Flat-flux angle for a cell aimed at a rotating wafer

Lecturer: The claim to be derived concerns a small cosine emitter at lateral offset a from the wafer's rotation axis and at depth h from the wafer plane. Its axis points at the wafer centre. With S = a² + h², the flux averaged over a rotation at radius r is

F(r)/F(0) = 1 + (r²/S)(4a²/S − 2) + O(r⁴).

The quadratic term vanishes at a = h, where the cell axis makes an angle of 45° with the wafer normal.

Student: I would have put the cell straight below the centre. That arrangement is symmetric before anything rotates. Why should a lopsided one be flatter?

Lecturer: Symmetry about the axis removes the dependence on azimuth. It says nothing about the dependence on radius. Set a = 0 in the claim and the bracket is −2, so the flux falls from the centre outwards. But that uses the formula, so let us earn it. These are the premises.

1. The wafer is flat and turns about its own normal at constant angular speed. The dose is taken over a whole number of turns.
2. The emitter is small enough, compared with its distance from the wafer, to be treated as a point with an axis.
3. It sends I₀ cos θ atoms per unit time into unit solid angle, where θ is measured from its axis and is less than a right angle.
4. Atoms fly in straight lines without collisions, and nothing blocks their way.
5. Flux means the number of atoms arriving per unit time and unit area of wafer.

Student: Then give me coordinates, so that no angle gets defined twice.

Lecturer: The wafer centre is the origin and the wafer plane is z = 0. The source sits at C = (a, 0, h), with h > 0. A wafer spot at radius r is at P = (r cos φ, r sin φ, 0), so φ = 0 is the side nearest the cell. The vector from source to spot is

d = P − C = (r cos φ − a, r sin φ, −h).

Its squared length is

d² = (r cos φ − a)² + r² sin² φ + h² = S − 2ar cos φ + r².

The cell axis points from C to the origin. Its unit vector is n = (−a, 0, −h)/√S.

Student: There are two cosines in this business, and I suspect one of them gets counted twice.

Lecturer: They belong to two different surfaces. The first is the emission cosine, between n and d:

cos θ = n·d/d = [−a(r cos φ − a) + h²]/(√S d) = (S − ar cos φ)/(√S d).

The second is the arrival cosine, between d and the direction −z that enters the wafer:

cos β = h/d.

A patch of area dA on the wafer fills the solid angle dA cos β/d² as seen from the source. Multiply by I₀ cos θ and divide by dA:

J(r, φ) = I₀ cos θ cos β/d² = I₀ h (S − ar cos φ)/(√S d⁴).

One cosine comes from the emitter and one from the tilt of the receiving patch. Each brings a factor 1/d, and together with the 1/d² of the solid angle they give d⁴ in the denominator.

Student: Could θ exceed a right angle somewhere on the wafer? Then the cosine law would hand you a negative flux.

Lecturer: It would need ar cos φ > S. Since h > 0, a is less than √S. If r is also less than √S, then ar < S and the emission cosine is positive at every φ. So I add r < √S to the premises: the wafer radius is smaller than the distance from source to centre.

At the centre r = 0 and d² = S, so

J(0) = I₀ h/S^(3/2).

Dividing gives the relative flux at one spot and one instant:

j = J(r, φ)/J(0) = S(S − ar cos φ)/(S − 2ar cos φ + r²)².

Two dimensionless quantities shorten it. Let ρ = r/√S, and let α be the angle between cell axis and wafer normal, so that sin α = a/√S and cos α = h/√S. Write s for sin α. Then

j = (1 − ρs cos φ)/(1 − 2ρs cos φ + ρ²)².

Student: Now you average over φ. But the wafer averages over time.

Lecturer: For a spot fixed on the wafer, φ = φ₀ + ωt with constant ω. Equal times are equal angles, so over a whole number of turns the time average is (1/2π) times the integral of j over φ from 0 to 2π. I write angle brackets ⟨ ⟩ for it. The centre does not move and sees a steady flux, hence F(0) = J(0) and F(r)/F(0) = ⟨j⟩.

Expand for small ρ. Put w = 2ρs cos φ − ρ². The denominator is (1 − w)², and for |w| < 1

1/(1 − w)² = 1 + 2w + 3w² + …

Through second order in ρ this is

1 + 4ρs cos φ − 2ρ² + 12ρ²s² cos² φ.

Multiply by the numerator 1 − ρs cos φ. The first-order terms give 4 − 1 = 3 times ρs cos φ. The second-order terms in cos² φ give 12 − 4 = 8. So

j = 1 + 3ρs cos φ + ρ²(8s² cos² φ − 2) + O(ρ³).

Student: Rotation wipes out the cosine, fine. I had expected it to wipe out every trace of the offset with it.

Lecturer: It removes what is odd in cos φ. The mean of cos φ is 0, but the mean of cos² φ is 1/2. The term 8ρ²s² cos² φ is a surplus on the near side and the far side alike, and its mean 4ρ²s² survives the turn. Averaging,

F(r)/F(0) = 1 + ρ²(4s² − 2) + …

Insert ρ² = r²/S and s² = a²/S:

F(r)/F(0) = 1 + (r²/S)(4a²/S − 2) + …

Student: The claim says that the next term is of fourth order. You have dropped a cubic one without asking.

Lecturer: Look at j again. Both cos φ and the first power of ρ enter through the product ρ cos φ, and the rest is ρ². Changing the sign of ρ therefore has the same effect as changing the sign of cos φ. Replacing φ by φ + π does that too, and a shift of φ leaves the average over a full turn unchanged. So ⟨j⟩ is even in ρ, every odd power is absent, and the remainder is O(r⁴).

Now the zero. The bracket vanishes when 4a² = 2S = 2a² + 2h², that is a² = h². Both lengths are positive, so a = h. Then tan α = a/h = 1 and α = 45°.

Student: Suppose I keep the depth fixed and slide the cell sideways, re-aiming as I go. Then S changes as well. Doesn't the flat position shift?

Lecturer: No. S also stands in the prefactor r²/S, but that prefactor is positive for every a. The zero comes from the bracket, which depends on the ratio a/h. Since 4 sin² α − 2 = −2 cos 2α, the result can be written as

F(r)/F(0) = 1 − 2ρ² cos 2α + O(ρ⁴).

For a < h, cos 2α is positive and the flux has a maximum at the centre. For a > h it has a minimum there. The distance √S sets the scale on which r is measured, and the angle decides the sign.

Student: And is the aiming really needed? Tilting the cell changes how much I get, but I would guess that it multiplies the whole wafer by the same factor.

Lecturer: Test the guess on a cell at the same place whose axis stays parallel to the wafer normal. Its emission cosine is h/d instead of (S − ar cos φ)/(√S d). The flux is then I₀h²/d⁴, and relative to the centre

j∥ = S²/d⁴ = 1/(1 − 2ρs cos φ + ρ²)².

We have its expansion already, from before the multiplication by the numerator. Averaged, it reads

⟨j∥⟩ = 1 + ρ²(6s² − 2) + O(ρ⁴).

This is flat at s² = 1/3, which means tan² α = 1/2 and a = h/√2, an angle of 35.3°. The guess fails because the emission cosine varies across the wafer. For the aimed cell the numerator 1 − ρs cos φ is smaller on the near side, where the beam is strong. This takes back 2ρ²s² of the surplus, so a larger offset is needed to balance the −2.

Student: I still have a complaint. A vanishing second-order term describes the neighbourhood of the centre. My wafer has an edge.

Lecturer: Then do the average without expanding. Write A = 1 + ρ² and B = 2ρs, so that the denominator of j is (A − B cos φ)². Here A > B, because A − B = (1 − ρ)² + 2ρ(1 − s), and s < 1. Start with the simpler mean ⟨1/(A − B cos φ)⟩. With t = tan(φ/2), cos φ = (1 − t²)/(1 + t²) and dφ = 2 dt/(1 + t²). One full turn, taken from −π to π, becomes

∫ 2 dt/[(A − B) + (A + B)t²] over all real t = 2π/√(A² − B²).

Hence

⟨1/(A − B cos φ)⟩ = 1/√(A² − B²).

Differentiate both sides with respect to A at fixed B and change the sign:

⟨1/(A − B cos φ)²⟩ = A/(A² − B²)^(3/2).

Student: Your numerator has a cosine in it. Neither integral covers that.

Lecturer: Split the numerator so that they do:

1 − ρs cos φ = ½(A − B cos φ) + ½(1 − ρ²).

Check it: the cosine terms agree because B/2 = ρs, and the constants add up to ½(1 + ρ²) + ½(1 − ρ²) = 1. Let D stand for A² − B². Then

⟨j⟩ = ½/√D + ½(1 − ρ²)(1 + ρ²)/D^(3/2) = (D + 1 − ρ⁴)/(2D^(3/2)).

And D itself is

D = (1 + ρ²)² − 4ρ²s² = 1 + 2ρ²(1 − 2s²) + ρ⁴ = 1 + 2ρ² cos 2α + ρ⁴.

So D + 1 − ρ⁴ = 2(1 + ρ² cos 2α), and the factor 2 cancels:

F(r)/F(0) = (1 + ρ² cos 2α)/(1 + 2ρ² cos 2α + ρ⁴)^(3/2).

This holds for every r < √S under the premises. At a = h the cosine is zero, and

F(r)/F(0) = (1 + ρ⁴)^(−3/2) = 1 − (3/2)ρ⁴ + O(ρ⁸).

The right-hand side falls steadily with r, so the largest deviation on the wafer is at its edge.

Student: If it falls steadily, I can beat it. I tilt slightly past your angle, let the flux rise a little first, and bring the edge back to the centre value.

Lecturer: You can, and the closed form says by how much. Abbreviate x = ρ² and k = cos 2α, and call the edge value x₁. Let the cell move on an arc about the wafer centre, still aimed at it, so that S and x₁ stay fixed. With y = 2kx + x²,

(1 + y)^(−3/2) = 1 − (3/2)y + (15/8)y² − …

Multiplying by 1 + kx and collecting powers of x gives

F/F(0) = 1 − 2kx + ½(9k² − 3)x² + O(x³).

Your tilt makes k small, of the order of x₁. The term in k²x² is then of order x₁⁴. The x³ term also carries a factor k, because at k = 0 the closed form depends on x² alone, so it is of order x₁⁴ too. Through order x₁² what remains is

F/F(0) = 1 − 2kx − (3/2)x².

The edge equals the centre when −2k = (3/2)x₁, so k = −(3/4)x₁. Between them the profile is 1 + (3/2)x(x₁ − x). It peaks at x = x₁/2, where it exceeds 1 by (3/8)x₁².

Student: So the spread between highest and lowest flux drops from (3/2)x₁² to (3/8)x₁², a factor of four. Could another small tilt do better still?

Lecturer: Not at this order. Take the three points x = 0, x₁/2 and x₁. For any k, the value at the middle point minus the mean of the two outer values is

−(3/2)(x₁²/4) + ½(3/2)x₁² = (3/8)x₁².

The terms in k cancel because they are linear in x. The lower of the two outer values is no greater than their mean, so the spread is at least (3/8)x₁² for every such k. Your choice reaches that bound.

In angle, put α = π/4 + δ. Then cos 2α = −sin 2δ, and to leading order δ = (3/8)x₁ radians. The correction depends on wafer size and shrinks with it. The flat-flux angle is the limit for a small wafer, and it is the angle at which the curvature at the centre vanishes.

Student: One more objection, to your whole number of turns. I close the shutter when the layer is thick enough, wherever the wafer happens to stand.

Lecturer: Then let the dose cover N full turns plus an extra angle ψ < 2π. Over the full turns the average holds. In the extra piece, the deviation from the average is 3ρs cos φ to first order in ρ. Its integral from φ₀ to φ₀ + ψ is

3ρs[sin(φ₀ + ψ) − sin φ₀],

whose magnitude is at most 6ρs. The whole exposure covers an angle of at least 2πN. So the relative error in the dose is at most

6ρs/(2πN) = 3ρs/(πN),

to first order in ρ. It falls as 1/N, so enough turns bring it below any chosen limit.

Student: Now put it on a wafer. Gallium, a 50 mm sapphire disc, and a GaN layer 1000 nm thick at the centre.

Lecturer: The wafer gives r = 25 mm at the edge. For the cell I take a model: an ideal cosine emitter at an assumed distance √S = 200 mm from the wafer centre. I also assume that the same fraction of the arriving gallium is built in everywhere and that the film has uniform density. Local thickness is then proportional to the gallium dose. The numbers belong to this model.

At the flat-flux angle a = h = √S/√2 = 141 mm. At the edge ρ = 0.125 and ρ² = x₁ = 0.0156.

Student: First without rotation. How bad is the lopsidedness I complained about?

Lecturer: Put φ = 0 and φ = π into j. The edge nearest the cell receives 1.30 times the centre flux, and the opposite edge 0.765 times.

With rotation over whole turns, the closed form gives these results:

- Cell at 45°: the edge is thinner than the centre by 0.366 nm.
- Cell at 30°, same distance, still aimed at the centre: the edge is thinner by 15.7 nm.
- Cell at 45.34°, from k = −(3/4)x₁: the layer at x = x₁/2 is thicker than at the centre by 0.0916 nm, and the edge matches the centre to the order derived.

Student: And if I stop in the middle of a turn?

Lecturer: Say the growth takes 600 full turns and a fraction. With the cell at 45°, the bound 3ρs/(πN) allows an edge error of at most 0.141 nm, to first order in ρ. That is less than the 0.366 nm by which the edge is thin anyway. In this model the lopsided cell, aimed at the centre of a turning wafer, gives a flatter layer than the cell at 30°. It also beats your cell straight below the centre, where α = 0 and the edge would be thinner by 30.5 nm.

Layer thickness after whole turns is plotted against the distance r from the wafer centre, for four angles α of the aimed cell, with √S = 200 mm and a centre thickness of 1000 nm held fixed. At 45° the profile stays almost level out to the edge. At the two smaller angles it falls outwards, and at 60° it rises.

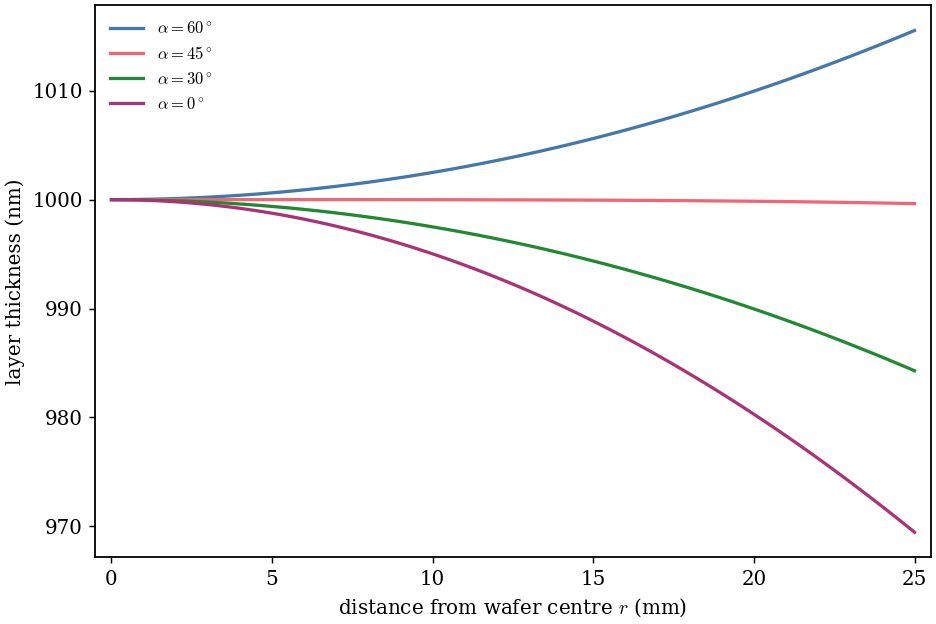

